TEMPERATURE PROFILE OF A GAUSSIAN HOT SPOT

Result

Heat enters the plane surface of a thick die with the flux q(r) = q0 exp(−r²/w²). The surface temperature rise is

T(r,0) = T0 exp(−x) I0(x), with x = r²/(2w²) and T0 = √π q0 w/(2k).

Far from the spot, r T(r,0) tends to P/(2πk), where P = πw²q0 is the total power.

Conventions and premises

The die fills the half-space z ≥ 0, and r is the distance from the axis of the spot. T is the steady temperature rise above the value at infinite distance. The conductivity k is constant and isotropic, and there are no heat sources inside the die. The flux into the die is −k ∂T/∂z at z = 0, and it equals q(r) on the whole surface. The length w is the radius at which the flux has fallen to q0/e. J0 is the Bessel function and I0 the modified Bessel function of order zero. Problem 6 replaces the half-space by a die of finite thickness.

PROBLEM 1. Power and spectrum of the flux

Find the total power P and the spectrum Q(λ) = ∫₀^∞ q(r) J0(λr) r dr. Show that Q reproduces the flux.

Solution

Answer:
P = πw²q0,
Q(λ) = (q0w²/2) exp(−λ²w²/4),
q(r) = ∫₀^∞ Q(λ) J0(λr) λ dλ.

Proof. A ring of radius r and width dr has the area 2πr dr. Hence P = 2πq0 ∫₀^∞ exp(−r²/w²) r dr = πw²q0.

For the spectrum, insert the series J0(λr) = Σ (−1)ⁿ (λr/2)²ⁿ/(n!)², with n from 0 to ∞. The substitution v = r²/w² gives

∫₀^∞ r²ⁿ⁺¹ exp(−r²/w²) dr = n! w²ⁿ⁺²/2.

One factor n! cancels, and the sum becomes (w²/2) Σ (−λ²w²/4)ⁿ/n! = (w²/2) exp(−λ²w²/4). Sum and integral may be exchanged because the series of absolute values also converges, to (w²/2) exp(λ²w²/4).

The last formula is the same integral with the roles of r and λ exchanged and w replaced by 2/w:

∫₀^∞ exp(−λ²w²/4) J0(λr) λ dλ = (2/w²) exp(−r²/w²).

Multiplication by q0w²/2 returns q(r).

PROBLEM 2. Temperature inside the half-space

Find the steady field T(r,z) that this flux produces.

Solution

Answer:
T(r,z) = (q0w²/(2k)) ∫₀^∞ exp(−λ²w²/4 − λz) J0(λr) dλ.

Proof. Bessel's equation gives (1/r) d/dr [r dJ0(λr)/dr] = −λ² J0(λr). Two derivatives of exp(−λz) with respect to z give +λ² exp(−λz). Each product exp(−λz) J0(λr) therefore satisfies Laplace's equation.

Derivatives with respect to r and z bring down powers of λ times bounded functions. The Gaussian factor keeps all these integrals convergent, so differentiation under the integral is allowed, and T satisfies Laplace's equation too.

At the surface,

−k ∂T/∂z = ∫₀^∞ Q(λ) J0(λr) λ dλ = q(r)

by Problem 1.

The field vanishes at infinity. Since |J0| ≤ 1, the integral is at most 1/z. Since √y |J0(y)| is bounded for y > 0, the integral is also at most a constant times 1/√r, whatever z is. When the distance √(r² + z²) grows without limit, at least one of the two bounds tends to zero.

The solution is unique. The difference D of two solutions satisfies Laplace's equation, has ∂D/∂z = 0 at z = 0 and vanishes at infinity. Its even continuation D(r,−z) = D(r,z) satisfies Laplace's equation in all space. By the maximum principle D = 0.

PROBLEM 3. Closed form on the surface

Evaluate the field at z = 0.

Solution

Answer:
T(r,0) = (√π q0w/(2k)) exp(−r²/(2w²)) I0(r²/(2w²)).

Proof. Use the integral representation J0(λr) = (1/π) ∫₀^π cos(λr cos θ) dθ. The Gaussian factor makes the double integral absolutely convergent, so the λ integral may be done first:

∫₀^∞ exp(−λ²w²/4) cos(bλ) dλ = (√π/w) exp(−b²/w²), with b = r cos θ.

This leaves

T(r,0) = T0 (1/π) ∫₀^π exp(−(r²/w²) cos²θ) dθ,

because (q0w²/(2k)) (√π/w) = T0. Write cos²θ = (1 + cos 2θ)/2 and x = r²/(2w²). The exponent becomes −x − x cos 2θ. With φ = 2θ,

(1/π) ∫₀^π exp(−x cos 2θ) dθ = (1/(2π)) ∫₀^{2π} exp(−x cos φ) dφ = I0(x).

The factor exp(−x) stands in front, which gives the answer.

Consequence. In the θ integral the integrand falls with increasing r for every θ except π/2. The surface temperature therefore falls steadily from its maximum T0 at the centre, and each level between 0 and T0 is reached at one radius.

PROBLEM 4. Centre and far field

Expand the surface profile near r = 0 and for r much larger than w.

Solution

Answer:
near the centre, T(r,0)/T0 = 1 − r²/(2w²) + 3r⁴/(16w⁴) + O(r⁶/w⁶);
far away, T(r,0) = (P/(2πkr)) [1 + w²/(4r²) + O(w⁴/r⁴)].

Proof for the centre. Multiply exp(−x) = 1 − x + x²/2 − … by I0(x) = 1 + x²/4 + …. The product is 1 − x + 3x²/4 + O(x³), and x = r²/(2w²) gives the first line. The flux starts as q/q0 = 1 − r²/w². The relative drop of temperature near the centre is thus half the relative drop of flux, to order r².

Proof for the far field. Replacing φ by π − φ in the integral for I0 gives

exp(−x) I0(x) = (1/π) ∫₀^π exp(−x(1 − cos φ)) dφ.

Since 1 − cos φ = 2 sin²(φ/2), set s = √(2x) sin(φ/2) = (r/w) sin(φ/2). The exponent becomes −s², and

exp(−x) I0(x) = (2w/(πr)) ∫₀^{r/w} exp(−s²) (1 − s²w²/r²)^(−1/2) ds.

For s ≤ r/(2w) the root factor is 1 + s²w²/(2r²), with an error of at most a constant times s⁴w⁴/r⁴. The rest of the range contributes at most exp(−r²/(4w²)) πr/(2w), which falls faster than any power of w/r. The same holds for the tails added when the upper limit of the expanded terms is moved to infinity. With

∫₀^∞ exp(−s²) ds = √π/2 and ∫₀^∞ s² exp(−s²) ds = √π/4,

the result is exp(−x) I0(x) = (w/(√π r)) [1 + w²/(4r²) + O(w⁴/r⁴)]. Multiplication by T0 gives the prefactor q0w²/(2kr) = P/(2πkr).

Consequence. The leading far field contains the power P but not the width w.

PROBLEM 5. Mean temperature and thermal resistance

Find the mean surface temperature Tm weighted with the local flux, and the resistances T0/P and Tm/P.

Solution

Answer:
Tm = T0/√2,
T0/P = 1/(2√π kw),
Tm/P = 1/(2√(2π) kw).

Proof. The weighted mean is Tm = (2π/P) ∫₀^∞ q(r) T(r,0) r dr. Insert T(r,0) = (1/k) ∫₀^∞ Q(λ) J0(λr) dλ and do the r integral first. It yields a second factor Q(λ):

Tm = (2π/(kP)) ∫₀^∞ Q(λ)² dλ = (2π/(kP)) (q0²w⁴/4) ∫₀^∞ exp(−λ²w²/2) dλ.

The last integral equals √(π/2)/w. With P = πw²q0 this becomes Tm = (q0w/(2k)) √(π/2) = T0/√2. Division of T0 and Tm by P gives the resistances.

Consequence. At fixed power the peak rise is proportional to 1/w. At fixed peak flux it is proportional to w.

PROBLEM 6. How thick is a thick die?

A die of thickness d has its back face z = d held at T = 0. Its front face receives the same flux q(r), and it extends without limit sideways, with T → 0 as r → ∞. Bound the difference between its surface temperature Td(r) and the half-space result T(r,0).

Solution

Answer:
|T(r,0) − Td(r)| ≤ B, with B = P ln 2/(2πkd), for every r.
Relative to the peak, B/T0 = w ln 2/(√π d).

Proof. Replace exp(−λz) in Problem 2 by sinh(λ(d − z))/cosh(λd). This function vanishes at z = d, its second derivative is λ² times itself, and its slope at z = 0 is −λ. Laplace's equation and both face conditions are therefore met. The function lies between 0 and 1, so the 1/√r bound of Problem 2 again gives T → 0 as r → ∞. Even continuation through z = 0 and the maximum principle give uniqueness as before.

At z = 0 the function equals tanh(λd), so

Td(r) = (q0w²/(2k)) ∫₀^∞ exp(−λ²w²/4) tanh(λd) J0(λr) dλ.

The difference from the half-space contains 1 − tanh(λd) = 2/(exp(2λd) + 1). The Gaussian factor and |J0| are at most 1, hence

|T(r,0) − Td(r)| ≤ (q0w²/(2k)) ∫₀^∞ 2/(exp(2λd) + 1) dλ.

With u = 2λd the integral is (1/d) ∫₀^∞ du/(exp(u) + 1). The antiderivative −ln(1 + exp(−u)) gives the value ln 2/d. Since q0w² = P/π, the bound B follows. Division by T0 gives the relative form.

Consequence. At r = 0 the integrand of the difference is positive, so the half-space formula overstates the peak rise of the finite die, by at most B. The ratio of B to the far-field term P/(2πkr) is r ln 2/d. The bound thus secures the 1/r law in the die for radii with w ≪ r ≪ d.

PROBLEM 7. A silicon logic hot spot

A smooth model of a logic hot spot has the 1/e diameter 2w = 100 µm and the peak flux q0 = 1000 W/cm². The silicon die is 750 µm thick, with its back face held at the reference temperature. The conductivity is k = 130 W/(m K) (compiled value, Ioffe Institute, temperature not stated), taken as constant. Find the power, the peak and mean rise, the half-maximum radius and the profile, and compare the half-space with the finite die.

Solution

Answer for the half-space: the power is 0.0785 W, the peak rise is 3.41 K and the flux-weighted mean rise is 2.41 K. The temperature falls to half its peak at r = 66.2 µm. For the finite die the peak rise is 3.32 K.

Derivation. The radius is w = 50 µm. Problem 1 gives P = πw²q0, Problem 3 gives T0 = √π q0w/(2k), and Problem 5 gives Tm = T0/√2. The peak resistance is T0/P = 43.4 K/W.

The half-maximum radius follows from exp(−x) I0(x) = 1/2. The root is x = 0.877, and r = w√(2x) gives the radius stated above. The flux reaches half its peak at r = w√(ln 2) = 41.6 µm. The temperature spot is wider than the flux spot.

The profile follows from Problem 3 for the half-space and from the integral for Td(r) in Problem 6 for the finite die:

r = 0: half-space 3.41 K; finite die 3.32 K.
r = 25 µm: half-space 3.02 K; finite die 2.93 K.
r = 50 µm: half-space 2.20 K; finite die 2.11 K.
r = 100 µm: half-space 1.05 K; finite die 0.963 K.
r = 200 µm: half-space 0.489 K; finite die 0.401 K.

At the largest of these radii the far-field term P/(2πkr) alone gives 0.481 K for the half-space.

The bound of Problem 6 is B = 0.0889 K, or 2.61 % of T0. The differences between the two columns all lie below B.

The radius r runs along the horizontal axis of the plot, which shows the surface temperature rise on logarithmic scales for fixed w = 50 µm, q0 = 1000 W/cm², k = 130 W/(m K) and d = 750 µm. The half-space curve passes from a plateau around the centre to the 1/r line of the far-field term. The finite die follows the half-space closely near the centre but falls clearly below both other curves at large r.

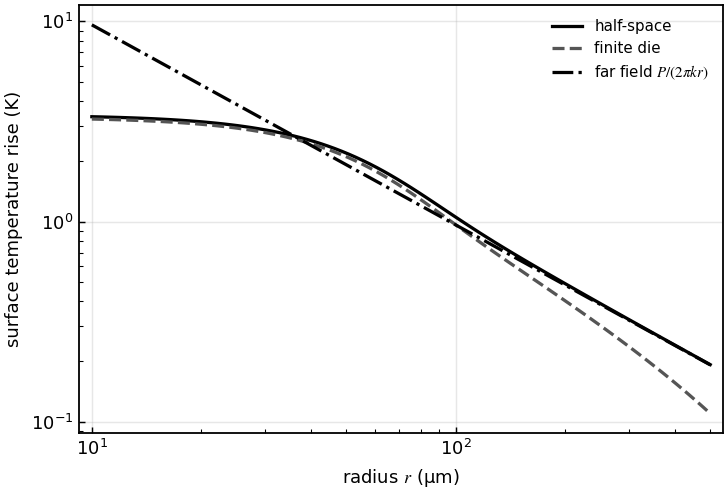

